# Sn atmosphere at an edge dislocation in Cu: what responds to what?

**Question.** A long edge dislocation in Cu is in equilibrium with a dilute Sn reservoir. I change one condition at a time: temperature, Sn content, sign or size of the misfit, dislocation density. How do the far-field Sn excess and the filling of the core respond?

## Model and conventions

I treat Cu as elastically isotropic and the dislocation as straight and undissociated. The extra half-plane lies at $y>0$, and $\theta$ is measured from the slip direction $x$. Tension is positive. With shear modulus $\mu$, Poisson ratio $\nu$ and Burgers vector length $b$, the Volterra stress field has the mean normal stress

$$\sigma_h=-\frac{\mu b(1+\nu)}{3\pi(1-\nu)}\frac{\sin\theta}{r}.$$

Let $\Delta V$ be the volume change of a stress-free crystal when one Sn atom replaces one Cu atom. The size interaction is $E=-\sigma_h\Delta V=A\sin\theta/r$. With the bulk modulus $B$, the relation $(1+\nu)/(1-\nu)=9B/(3B+4\mu)$ gives

$$A=\frac{3B\mu\,b\,\Delta V}{\pi(3B+4\mu)}.$$

For $\Delta V>0$, Sn is drawn to the stretched side, $y<0$.

The compiled room-temperature constants listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. I use $B=(C_{11}+2C_{12})/3$ and take $\mu$ as the mean of the Voigt and Reuss values,

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

This gives $B=$ 137 GPa and $\mu=$ 47.5 GPa, which I hold fixed when the temperature changes. With assumed values $b=$ 0.25 nm and $\Delta V=$ 10 Å³, the model has $A=$ 0.161 eV nm.

## The result I will use

Each site holds at most one Sn atom, and Sn atoms do not interact with each other. Equal chemical potential at every site then means

$$\frac{c}{1-c}=\frac{c_0}{1-c_0}\,e^{-E/kT},$$

where the reservoir fixes the site fraction $c_0$. For $x=E/kT$,

$$c-c_0=-c_0(1-c_0)x+\tfrac12c_0(1-c_0)(1-2c_0)x^2+O(x^3).$$

I define the far field by $\lambda<r<R$, with $\lambda=|A|/kT$, so that $|E|<kT$ there. Over a full circle $\sin\theta$ averages to zero, while $\int_0^{2\pi}\sin^2\theta\,d\theta=\pi$. For $c_0\ll1$ and a site density $N_s$, with $n_0=c_0N_s$, the second-order term gives the excess per unit length

$$N_{\rm far}\simeq\frac{\pi}{2}n_0\lambda^2\int_\lambda^R\frac{dr}{r}=\frac{\pi}{2}\,n_0\left(\frac{A}{kT}\right)^2L,\qquad L=\ln\frac{R\,kT}{|A|}.$$

All odd orders average out. The fourth order leaves a radial integrand proportional to $r^{-3}$, whose integral stays finite as $R\to\infty$. The formula therefore holds to logarithmic accuracy for $R\gg\lambda$.

The core needs the full occupancy. A site with binding energy $E_b=-E>0$ is half filled at

$$T_{1/2}=\frac{E_b}{k\ln[(1-c_0)/c_0]}\simeq\frac{E_b}{k\ln(1/c_0)}\quad(c_0\ll1),$$

and it fills towards saturation as $T$ falls below this.

## Baseline

I set $T=$ 700 K, $c_0=$ 0.001 and a dislocation density $\rho=$ 10¹⁴ m⁻². Each line gets a cylinder with $\pi R^2\rho=1$, and I count its own field alone. The fcc geometry with $b$ as nearest-neighbour distance gives $N_s=\sqrt2/b^3$. Then:

- $\lambda=$ 2.67 nm, $R=$ 56.4 nm and $L=$ 3.05.
- The logarithmic law gives $N_{\rm far}=$ 3.10 atoms per nm. Numerical integration of the full occupancy over the same region gives 3.12 atoms per nm.
- For the core I continue the elastic field inward to an assumed closest site distance $r_0=$ 0.4 nm. The best site there has $E_b=A/r_0=$ 0.403 eV, $T_{1/2}=$ 677 K and occupancy 0.445.
- The region $r_0<r<\lambda$ holds a further excess of 4.28 atoms per nm. This part is independent of $R$ and is not included in $N_{\rm far}$.

## Predictions before calculating

**Heat to 800 K.** Both the far field and the core should lose Sn. The prefactor falls as $T^{-2}$, but $\lambda$ shrinks and the logarithm grows:

$$\frac{d\ln N_{\rm far}}{d\ln T}=-2+\frac1L.$$

The sign is negative for $L>1/2$, which the baseline satisfies. The $1/L$ comes from the moving inner edge; with both radii fixed, the second-order excess would fall as $T^{-2}$.

**Double $c_0$.** The far field should double, because $n_0$ enters linearly and $\lambda$ stays put. The core site should gain by less than a factor of two, because its occupancy is limited by $1-c$. Its $T_{1/2}$ must rise, since $\ln[(1-c_0)/c_0]$ falls.

**Reverse the sign of $\Delta V$.** I am tempted to say that the excess changes sign. It does not: $A$ enters squared. The atmosphere moves to the compressed side, with the same excess and the same best-site occupancy.

**Double $\Delta V$.** The factor $\lambda^2$ gives four, and the shorter logarithm takes some back:

$$\frac{N'_{\rm far}}{N_{\rm far}}=4\left(1-\frac{\ln2}{L}\right).$$

The core binding doubles, so the best site moves towards saturation.

**Quadruple $\rho$.** This halves $R$. Each line loses the fixed amount $(\pi/2)n_0\lambda^2\ln2$, so its excess is multiplied by $1-\ln2/L$. The core is untouched. Per unit volume there are four times as many lines, and the total far-field excess is multiplied by $4(1-\ln2/L)$.

## Calculation

The ratios below are relative to the baseline and refer to the excess per unit length of line. The third column integrates the full occupancy between the new $\lambda$ and the new $R$. The last column is the occupancy of the best site at $r_0$.

| Change | Far field, law | Far field, integral | Core occupancy |
|---|---:|---:|---:|
| $T$ to 800 K | 0.799 | 0.799 | 0.258 |
| $c_0$ doubled | 2 | 1.99 | 0.616 |
| $\Delta V$ reversed | 1 | 1 | 0.445 |
| $\Delta V$ doubled | 3.09 | 3.10 | 0.998 |
| $\rho$ quadrupled | 0.773 | 0.775 | 0.445 |

The signs come out as predicted. Doubling $c_0$ raises $T_{1/2}$ from 677 K to 753 K. The working temperature lies between these two values, so this change takes the best core site from below half filling to above it.

The falling occupancy curve shifts to higher temperature when $c_0$ is doubled, and the two curves cross half filling on opposite sides of the working temperature. They show the best site at $r_0=$ 0.4 nm for $c_0=$ 0.001 and 0.002, with $\Delta V=$ 10 Å³ held fixed.

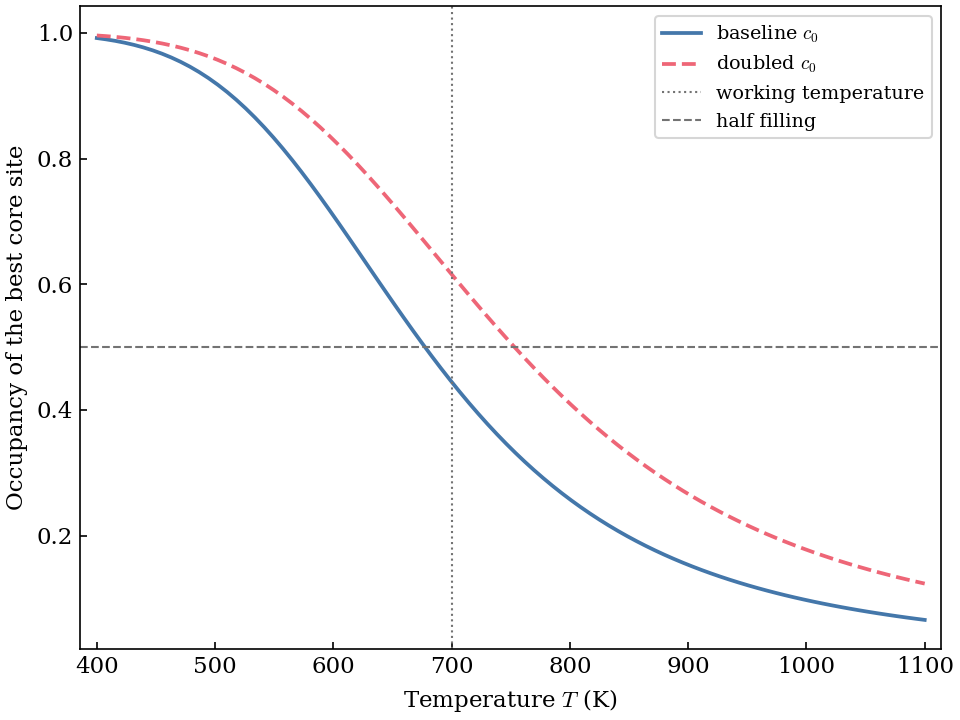

Two rows share a hidden link. Doubling the misfit multiplies the excess per line by 3.09; quadrupling the density multiplies the excess per volume by the same number. To see why, I divide the far-field excess per volume by $n_0$ and write $s=(\lambda/R)^2=\pi\rho\lambda^2$:

$$\frac{\rho N_{\rm far}}{n_0}=\frac{s}{4}\ln\frac1s.$$

Misfit, temperature and dislocation density enter this fraction through $s$ alone. Doubling $|\Delta V|$, halving $T$ and quadrupling $\rho$ each multiply $s$ by four, so they produce the same far-field response per volume. The core separates them: the first two double $E_b/kT$, while the third leaves it unchanged.